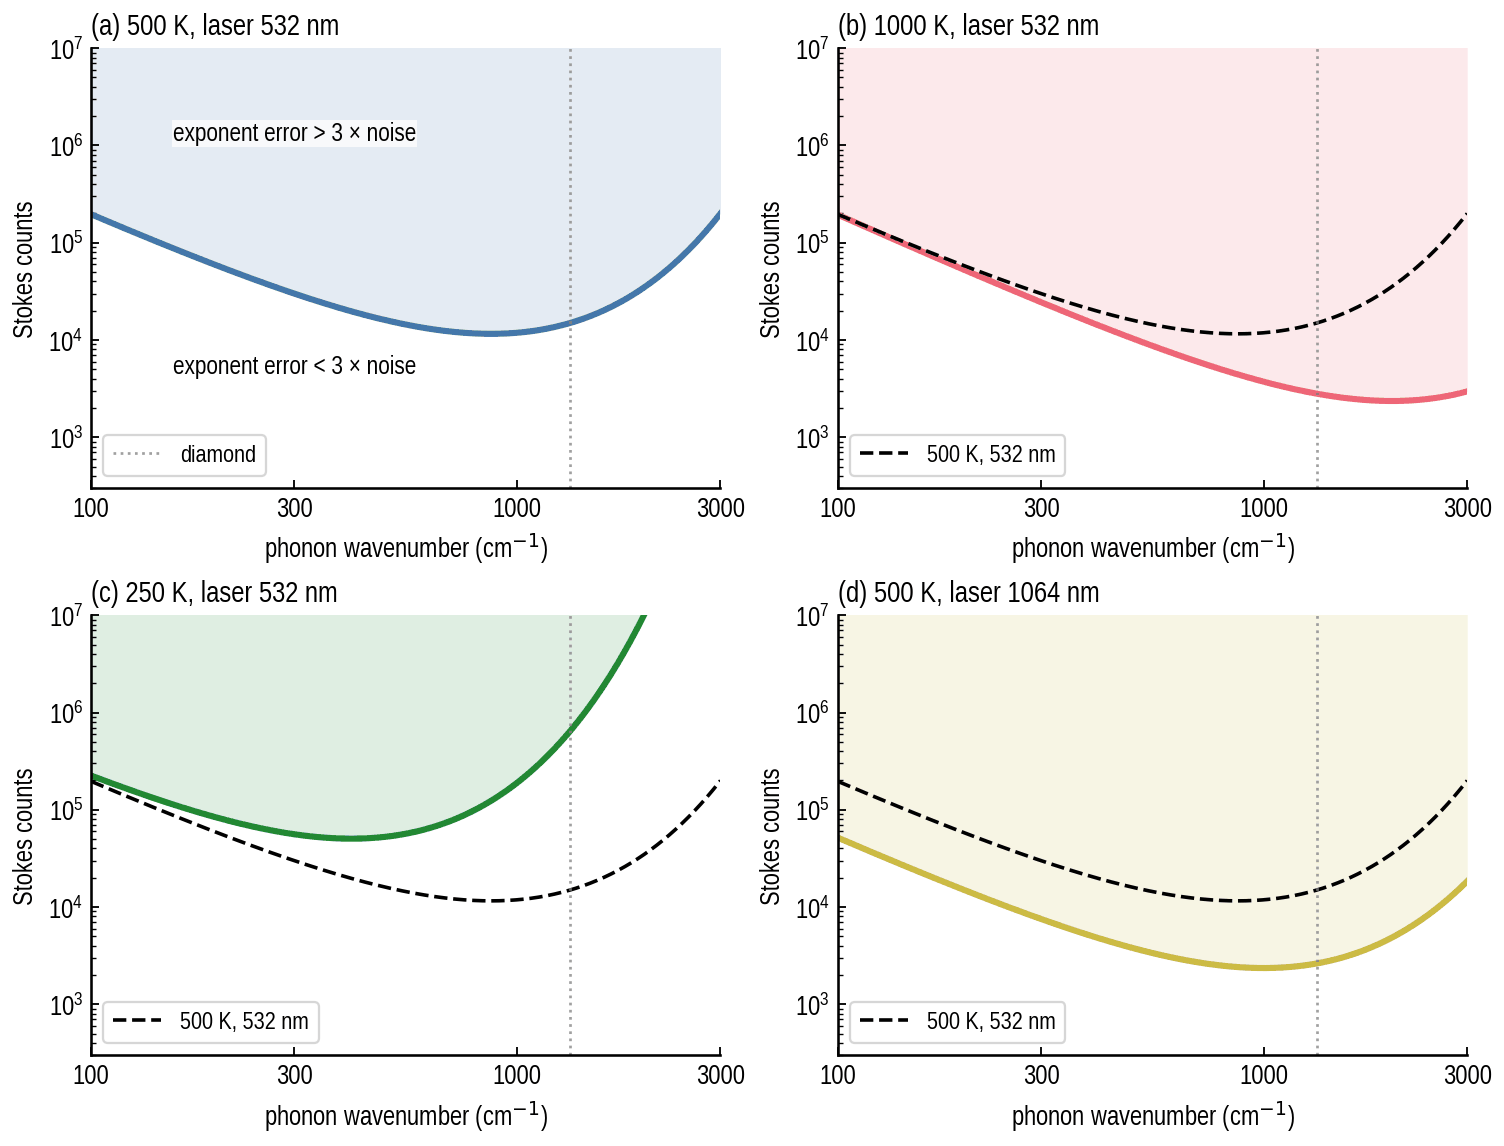

Four panels share logarithmic axes: phonon wavenumber from 100 to 3000 cm⁻¹ across, Stokes counts up to 10⁷ upward. Each has a solid U-shaped boundary, shaded above, and a dotted vertical line at diamond's 1332 cm⁻¹. Panels (b) to (d) repeat the curve of (a) as black dashes.

- **(a) 500 K, 532 nm laser, blue:** falls from 2 × 10⁵ counts to about 12 000 near 870 cm⁻¹, then climbs through 10⁵ near 2600 cm⁻¹ and back to its starting height.
- **(b) 1000 K, 532 nm, red:** starts level with (a), but sinks to about 2400 near 2000 cm⁻¹ and barely rises again.
- **(c) 250 K, 532 nm, green:** bottoms out at 50 000 near 400 cm⁻¹ and leaves the top of the panel near 2000 cm⁻¹.
- **(d) 500 K, 1064 nm, yellow:** starts at 50 000 and reaches its lowest point near 1000 cm⁻¹, at the same height as the minimum in (b).

**What it means**

The anti-Stokes to Stokes ratio gives a temperature. For photon counts, its frequency prefactor is a cube; using the fourth power shifts the result. Above each boundary, that shift exceeds three times the counting noise. The calculation assumes Poisson noise alone and equal Raman coupling for both lines.

The temperature shift hardly varies along a curve; noise makes the U. A soft phonon's ratio barely responds to temperature; a stiff one leaves few anti-Stokes photons. The prefactor depends on $\nu/\nu_L$ (phonon over laser wavenumber), the Boltzmann factor on $\nu/T$. Relative to $T$, shift and noise, and hence the boundary, depend only on these ratios.

Panels (b) and (d) show the law at work. Halve $\nu$, $T$ and $\nu_L$ together, and both ratios survive. The yellow curve is therefore the red one slid left by a factor of two, with its height unchanged.

Now take diamond at 250 K with a 1064 nm laser, a case not drawn. Double all three quantities: this is panel (a) at 2664 cm⁻¹. The height of the blue curve there is the number of Stokes counts you need.